\section*{Depinning exponents of an elastic manifold}

A manifold of internal dimension $d=4-\epsilon$, with $0<\epsilon<4$, has a scalar displacement $u(x,t)$ that obeys
\begin{equation}
\eta\,\partial_t u = c\nabla^2u+F(x,u)+f .
\end{equation}
Here $\eta$ is the friction, $c$ the elastic stiffness and $f$ a uniform driving force, all per unit of base area. The pinning force $F$ is Gaussian with zero mean and
\begin{equation}
\overline{F(x,u)F(x',u')}=\delta^d(x-x')\,\Delta(u-u') ,
\end{equation}
where $\Delta$ is even. The manifold moves forward with mean velocity $v$, and $v\to0^+$ at the threshold $f_c$. The exponents are defined by
\begin{equation}
u\sim L^{\zeta},\qquad t\sim L^{z},\qquad \xi\sim(f-f_c)^{-\nu},\qquad v\sim(f-f_c)^{\beta},
\end{equation}
where $L$ is a length along the manifold and $\xi$ the correlation length. Temperature is zero. A prime on $F$ or $\Delta$ is a derivative with respect to displacement.

\subsection*{Problem 1: Tilt symmetry and two scaling relations}

Show that disorder leaves $c$ unchanged, and express $\nu$ and $\beta$ by $\zeta$ and $z$.

\paragraph{Solution.} Add a static force $h(x)$ with zero spatial mean, and choose $\varphi(x)$ such that $-c\nabla^2\varphi=h$. In terms of $\tilde u=u-\varphi$ the equation of motion becomes
\begin{equation}
\eta\,\partial_t\tilde u=c\nabla^2\tilde u+F(x,\tilde u+\varphi(x))+f .
\end{equation}
The shifted force has the correlator
\begin{equation}
\delta^d(x-x')\,\Delta\bigl(\tilde u+\varphi(x)-\tilde u'-\varphi(x')\bigr)=\delta^d(x-x')\,\Delta(\tilde u-\tilde u'),
\end{equation}
because the delta function sets $\varphi(x)=\varphi(x')$. A Gaussian force of zero mean is fixed by its correlator, so $\tilde u$ has the statistics of the problem without $h$. The mean displacement therefore shifts by $\varphi$, and the static response at wavevector $q$ is
\begin{equation}
\chi(q)=\frac{1}{cq^2} .
\end{equation}
This is the response of the manifold without disorder, so $c$ is not renormalised.

A displacement of order $L^\zeta$ on the length $L$ thus corresponds to a force of order $cL^{\zeta-2}$. The scaling premise is that $f-f_c$ scales as such a static force at $L=\xi$. Then $f-f_c\sim\xi^{\zeta-2}$, while $v\sim\xi^{\zeta}/\xi^{z}$. Hence
\begin{equation}
\nu=\frac{1}{2-\zeta},\qquad \beta=\nu(z-\zeta).
\end{equation}
Two exponents, $\zeta$ and $z$, remain to be found.

\subsection*{Problem 2: Flow of the force correlator}

Eliminate the modes in the shell $\Lambda e^{-l-dl}<q<\Lambda e^{-l}$ in the quasi-static limit, and find the flow of the whole function $\Delta$ to second order in $\Delta$.

\paragraph{Solution.} Let $w$ be the slow displacement and $G$ the static propagator restricted to the shell, $G_q=1/(cq^2)$. The fast displacement follows the force,
\begin{equation}
u_>(x)=\int_y G(x-y)\,F\bigl(y,w+u_>(y)\bigr).
\end{equation}
Iteration gives $u_>=u_1+u_2+\dots$ with $u_1=GF$ and $u_2=G(F'u_1)$. The force felt by the slow modes is
\begin{equation}
F_{\rm eff}=F+F'u_1+F'u_2+\tfrac12F''u_1^2+\dots
\end{equation}
Its correlator at slow positions $w$ and $w'$ follows from Wick's theorem. Write $\Delta$ for $\Delta(w-w')$ and $I=\int_{\rm shell}\frac{d^dq}{(2\pi)^d}\,G_q^2$. At vanishing outer momentum the coefficients of $I\,\delta^d(x-x')$ are as follows.
\begin{itemize}
\item The product of the two terms $F'u_1$ gives $-\Delta''\Delta$ when $F'$ pairs with $F'$, and $-(\Delta')^2$ when each $F'$ pairs with the $F$ of the other point.
\item The term $\frac12F''u_1^2$ paired with $F$ gives $\frac12\Delta''\Delta(0)$. It occurs at either point, so the sum is $\Delta''\Delta(0)$.
\item The term $F'u_2$ gives $\Delta'(0^+)\Delta'$ at one point and $-\Delta'(0^+)\Delta'$ at the other. The argument is $0^+$ at both, since the motion is forward and the response is retarded. The two contributions cancel.
\end{itemize}
Every other connected pairing contains $G$ at a slow momentum, where $G$ vanishes. The sum is
\begin{equation}
\delta\Delta=-I\left[(\Delta')^2+(\Delta-\Delta(0))\Delta''\right]
=-\frac I2\,\frac{d^2}{du^2}\bigl[\Delta(u)-\Delta(0)\bigr]^2 .
\end{equation}
With $K_d$ the surface of the unit sphere in $d$ dimensions divided by $(2\pi)^d$, the shell gives $I=K_d\Lambda^{-\epsilon}e^{\epsilon l}\,dl/c^2$. Define the dimensionally reduced correlator
\begin{equation}
\tilde\Delta(u)=\frac{K_d\Lambda^{-\epsilon}}{c^2}\,e^{(\epsilon-2\zeta)l}\,\Delta_l(u\,e^{\zeta l}),
\end{equation}
where $\Delta_l$ is the correlator left at scale $l$. Differentiation with respect to $l$ yields
\begin{equation}
\partial_l\tilde\Delta=(\epsilon-2\zeta)\tilde\Delta+\zeta u\tilde\Delta'-\tfrac12\Bigl[\bigl(\tilde\Delta-\tilde\Delta(0)\bigr)^2\Bigr]'' .
\end{equation}

\subsection*{Problem 3: Birth of the cusp}

Start from a smooth correlator with $\kappa_0=-\tilde\Delta''(0)>0$. Show that its curvature diverges at a finite scale.

\paragraph{Solution.} As long as $\tilde\Delta$ is smooth and even, $\tilde\Delta-\tilde\Delta(0)=-\frac12\kappa u^2+O(u^4)$. Its square starts with $\frac14\kappa^2u^4$, whose fourth derivative is $6\kappa^2$. Two derivatives of the flow equation at $u=0$ therefore give
\begin{equation}
\frac{d\kappa}{dl}=\epsilon\kappa+3\kappa^2 ,
\end{equation}
where the terms in $\zeta$ have cancelled. Separation of variables leads to
\begin{equation}
l_c=\int_{\kappa_0}^{\infty}\frac{d\kappa}{\epsilon\kappa+3\kappa^2}=\frac1\epsilon\ln\left(1+\frac{\epsilon}{3\kappa_0}\right).
\end{equation}
The curvature diverges at $l_c$. Beyond this scale the flow is continued with functions that have a cusp, $\tilde\Delta'(0^+)=-\tilde\Delta'(0^-)\neq0$. The flow equation then holds for $u\neq0$, and values at the origin are taken as limits $u\to0^+$.

\subsection*{Problem 4: The cusped fixed point}

Let $\int_0^\infty\tilde\Delta\,du$ be finite and positive, and let $u\tilde\Delta$ and $\tilde\Delta'$ vanish at infinity. Find $\zeta$, the fixed-point function and its first two derivatives at $0^+$.

\paragraph{Solution.} Integrate the flow equation over $u>0$. The second term gives $-\zeta\int\tilde\Delta\,du$ by parts. The last term is a total derivative with the boundary function $(\tilde\Delta-\tilde\Delta(0))\tilde\Delta'$, which vanishes at $0^+$ and at infinity. Therefore
\begin{equation}
\partial_l\int_0^\infty\tilde\Delta\,du=(\epsilon-3\zeta)\int_0^\infty\tilde\Delta\,du ,
\end{equation}
and a fixed point with a positive integral requires
\begin{equation}
\zeta=\frac{\epsilon}{3}.
\end{equation}
For this $\zeta$ the first two terms combine to $\frac\epsilon3(u\tilde\Delta)'$. One integration from $0^+$ gives
\begin{equation}
\frac\epsilon3\,u\tilde\Delta=(\tilde\Delta-\tilde\Delta(0))\tilde\Delta' .
\end{equation}
Set $\tilde\Delta=\tilde\Delta(0)\,y(s)$ with $s=u/\rho$ and $\tilde\Delta(0)=\epsilon\rho^2/3$. The equation becomes $s\,ds=(1-1/y)\,dy$, and with $y(0)=1$ its solution is
\begin{equation}
\frac{s^2}{2}=y-1-\ln y,\qquad 0<y\le1 .
\end{equation}
The length $\rho$ is free, so there is a line of fixed points related by a change of the displacement scale.

Near the origin put $y=1-p$. Then $s^2/2=p^2/2+p^3/3+\dots$, which inverts to $p=s-s^2/3+\dots$, so that
\begin{equation}
y=1-s+\frac{s^2}{3}+\dots
\end{equation}
Restoring the scales gives
\begin{equation}
\tilde\Delta'(0^+)=-\frac{\epsilon\rho}{3},\qquad \tilde\Delta''(0^+)=\frac{2\epsilon}{9}.
\end{equation}
The slope depends on $\rho$, whereas the curvature does not.

The fixed-point function falls from its maximum at $s=0^+$ with a finite slope, which becomes a cusp when the even function is continued to $s<0$. It is plotted for $u\geq0$ together with its second-order expansion, in reduced variables that remove $\epsilon$ and $\rho$. The two curves agree near the origin, but at larger $s$ the expansion turns upward while $y$ continues to decay.

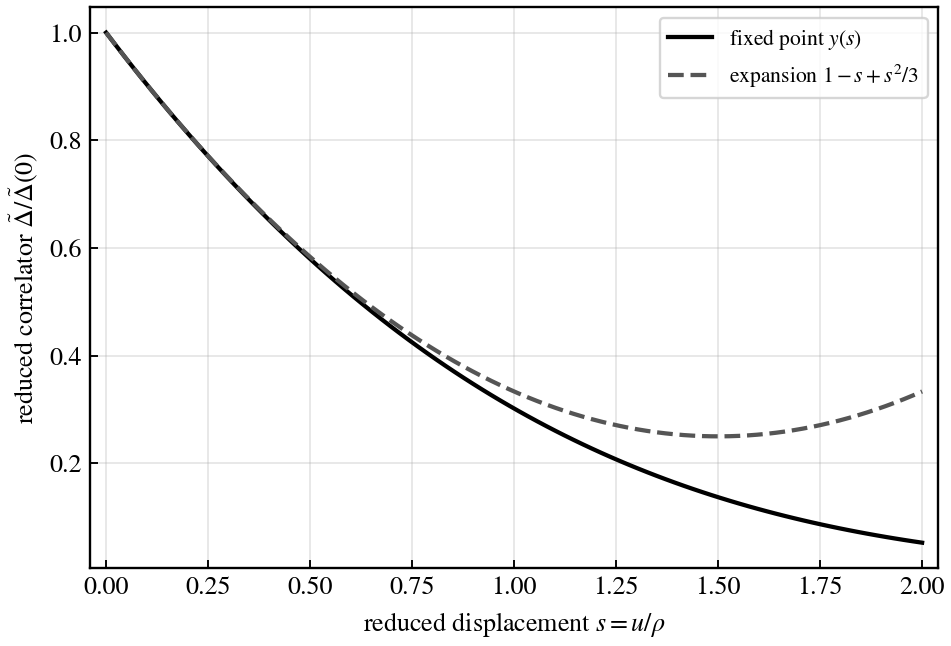

\subsection*{Problem 5: Threshold force and dynamic exponent}

Compute the mean pinning force to first order in $\Delta$ for slow motion. Deduce the threshold and $z$.

\paragraph{Solution.} Write $u=vt+u_1$, where mode $q$ responds with $\eta^{-1}e^{-cq^2\tau/\eta}$ after a delay $\tau$. The average of the equation of motion is $f=\eta v-\overline F$, with
\begin{equation}
\overline F=\overline{F'u_1}=\int\frac{d^dq}{(2\pi)^d}\int_0^\infty\frac{d\tau}{\eta}\,e^{-cq^2\tau/\eta}\,\Delta'(v\tau).
\end{equation}
Expanding $\Delta'$ about $0^+$ for one shell gives
\begin{equation}
\overline F_{\rm shell}=\int_{\rm shell}\frac{d^dq}{(2\pi)^d}\left[\frac{\Delta_l'(0^+)}{cq^2}+\frac{\eta v\,\Delta_l''(0^+)}{(cq^2)^2}\right]+O(v^2).
\end{equation}

\emph{Threshold.} The first term survives at $v\to0^+$ and opposes the motion, because $\Delta_l'(0^+)<0$. It is absent for a smooth correlator, so at this order the threshold comes from the cusp. In reduced variables a shell contributes
\begin{equation}
df_c=c\Lambda^2\,|\tilde\Delta'(0^+)|\,e^{-(2-\zeta)l}\,dl .
\end{equation}
Suppose that the fixed point is reached at $l_0$. Let $q_0=\Lambda e^{-l_0}$, and let $r=\rho e^{\zeta l_0}$ be the displacement range of the correlator at that scale. The shells with $q<q_0$ add up to
\begin{equation}
f_c^{<}=\frac{\epsilon}{3(2-\zeta)}\,c\,r\,q_0^2=\frac{\epsilon}{6-\epsilon}\,c\,r\,q_0^2 .
\end{equation}
The integral over $l$ converges because $\zeta<2$. The long-wavelength modes thus add a finite, positive amount to the threshold.

\emph{Friction.} The term linear in $v$ changes $\eta$ to $\eta\,[1-\tilde\Delta''(0^+)\,dl]$, so that
\begin{equation}
\frac{d\ln\eta}{dl}=-\tilde\Delta''(0^+)=-\frac{2\epsilon}{9}.
\end{equation}
The relaxation time on the length $L$ is $\eta(L)L^2/c$, and $c$ does not flow. To first order in $\epsilon$ this means
\begin{equation}
z=2-\frac{2\epsilon}{9}.
\end{equation}

\subsection*{Problem 6: The velocity exponent}

Insert the one-loop values into the relations of Problem 1, and compare $\beta$ with its first-order expansion.

\paragraph{Solution.} The relations give
\begin{equation}
\nu=\frac{3}{6-\epsilon},\qquad
\beta=\frac{18-5\epsilon}{18-3\epsilon}=1-\frac\epsilon9-\frac{\epsilon^2}{9(6-\epsilon)} .
\end{equation}
The last term is of second order in $\epsilon$. One-loop input fixes $\beta=1-\epsilon/9+O(\epsilon^2)$, and the two ways of writing $\beta$ differ at finite $\epsilon$ by that term.

\subsection*{Problem 7: Avalanche sizes}

Replace $f$ by the force $k(w-u)$ of a spring of stiffness $k$ per base area, whose end $w$ advances infinitely slowly. Find the exponent $\tau$ of the size distribution $P(S)\propto S^{-\tau}$, where $S=\int d^dx\,\delta u$ is the volume swept by an avalanche.

\paragraph{Solution.} The shift of Problem 1 now requires the force $h=-c\nabla^2\varphi+k\varphi$. The response becomes $1/(cq^2+k)$, and the correlation length is
\begin{equation}
\xi=\sqrt{c/k}.
\end{equation}
Let $n$ be the number of avalanches per base area and per unit increase of the spring force $kw$. In the steady state the mean displacement advances as fast as $w$, so $n\langle S\rangle k\,dw=dw$ and
\begin{equation}
\langle S\rangle=\frac{1}{nk}=\frac{\xi^2}{nc}.
\end{equation}
Now take $P(S)\propto S^{-\tau}$ between a fixed lower size $S_0$ and a cutoff $S_\xi\sim\xi^{d+\zeta}$, with $1<\tau<2$. For $S_\xi/S_0\to\infty$ the mean tends to
\begin{equation}
\langle S\rangle=\frac{\tau-1}{2-\tau}\,S_0^{\tau-1}S_\xi^{2-\tau}.
\end{equation}
The premise that $n$ tends to a nonzero constant as $k\to0$ makes the two powers of $\xi$ equal, $(d+\zeta)(2-\tau)=2$. Hence
\begin{equation}
\tau=2-\frac{2}{d+\zeta}.
\end{equation}

\subsection*{Problem 8: A Barkhausen wall in a strained amorphous ribbon}

A model of an amorphous Fe--B ribbon of thickness 25 $\mu$m carries a tension of 100 MPa along its magnetisation axis. A wall separates two antiparallel domains. Its assumed parameters are the isotropic magnetostriction $\lambda=$ 3 × 10⁻⁵, the exchange stiffness $A=$ 10⁻¹¹ J/m and the saturation polarisation $J_s=$ 1.5 T. The demagnetising force is represented by a local spring of assumed stiffness $k=$ 5 × 10⁶ J/m$^4$. The fixed point is assumed to be reached at the length $\ell=1/q_0=$ 2 $\mu$m with the correlator range $r=$ 0.2 $\mu$m. Long-range dipolar elasticity and anisotropies other than the stress-induced one are left out, and the integral of the force correlator is taken as positive. Find the exponents, the long-wavelength part of the threshold field and the avalanche statistics.

\paragraph{Solution.} \emph{Exponents.} The wall is a surface, so $d=2$ and $\epsilon=2$. The one-loop formulas, truncated and evaluated at this $\epsilon$, give
\begin{equation}
\zeta=\frac23,\quad z=\frac{14}{9},\quad \nu=\frac34,\quad \beta=\frac23,\quad \tau=\frac54 .
\end{equation}
The expanded form $1-\epsilon/9$ would give $\beta=7/9$. The difference of $1/9$ is the second-order term of Problem 6.

\emph{Stiffness.} The tension creates the uniaxial anisotropy $K=\frac32\lambda\sigma=$ 4500 J/m$^3$. A Bloch wall in this anisotropy has the energy per area
\begin{equation}
\gamma=\int_0^\pi2\sqrt{AK}\,\sin\theta\,d\theta=4\sqrt{AK},
\end{equation}
which is 8.49 × 10⁻⁴ J/m$^2$. For small slopes the area excess is $\frac12(\nabla u)^2$ per base area, so $c=\gamma$. The correlation length $\xi=\sqrt{\gamma/k}$ is 13.0 $\mu$m. It lies between $\ell$ and the ribbon thickness, so the wall is two-dimensional on the scales from $\ell$ to $\xi$. At fixed $k$, $\xi$ grows with the tension as $\sigma^{1/4}$.

\emph{Threshold field.} A field $H$ along the magnetisation of the growing domain exerts the pressure $f=2J_sH$ on the wall. For $\epsilon=2$ and $k\to0$ the modes with $q<q_0$ contribute
\begin{equation}
f_c^{<}=\frac{\gamma r}{2\ell^2},\qquad H_c^{<}=\frac{\gamma r}{4J_s\ell^2}.
\end{equation}
The values are 21.2 J/m$^3$ and 7.07 A/m. Without the spring, doubling the distance $f-f_c$ inside the scaling regime multiplies the wall velocity by $2^{\beta}=$ 1.59.

\emph{Avalanches.} The displacement on the scale $\xi$ is $r(\xi/\ell)^\zeta$. With the numerical prefactor set to one, the cutoff volume is
\begin{equation}
S_\xi=\xi^2\,r\left(\frac{\xi}{\ell}\right)^{2/3},
\end{equation}
or 118 $\mu$m$^3$. A fourfold $k$ halves $\xi$. It multiplies $S_\xi$ by $2^{-8/3}=$ 0.157 and the mean size by $1/4$.

For a sharp cutoff and $S_0/S_\xi\to0$, the avalanches smaller than $S$ sweep the fraction $(S/S_\xi)^{2-\tau}=(S/S_\xi)^{3/4}$ of the total volume. The largest decade of sizes therefore carries 82.2 percent of the wall motion. Each avalanche reverses the magnetisation in its swept volume, so the same percentage applies to the magnetisation change of the model ribbon.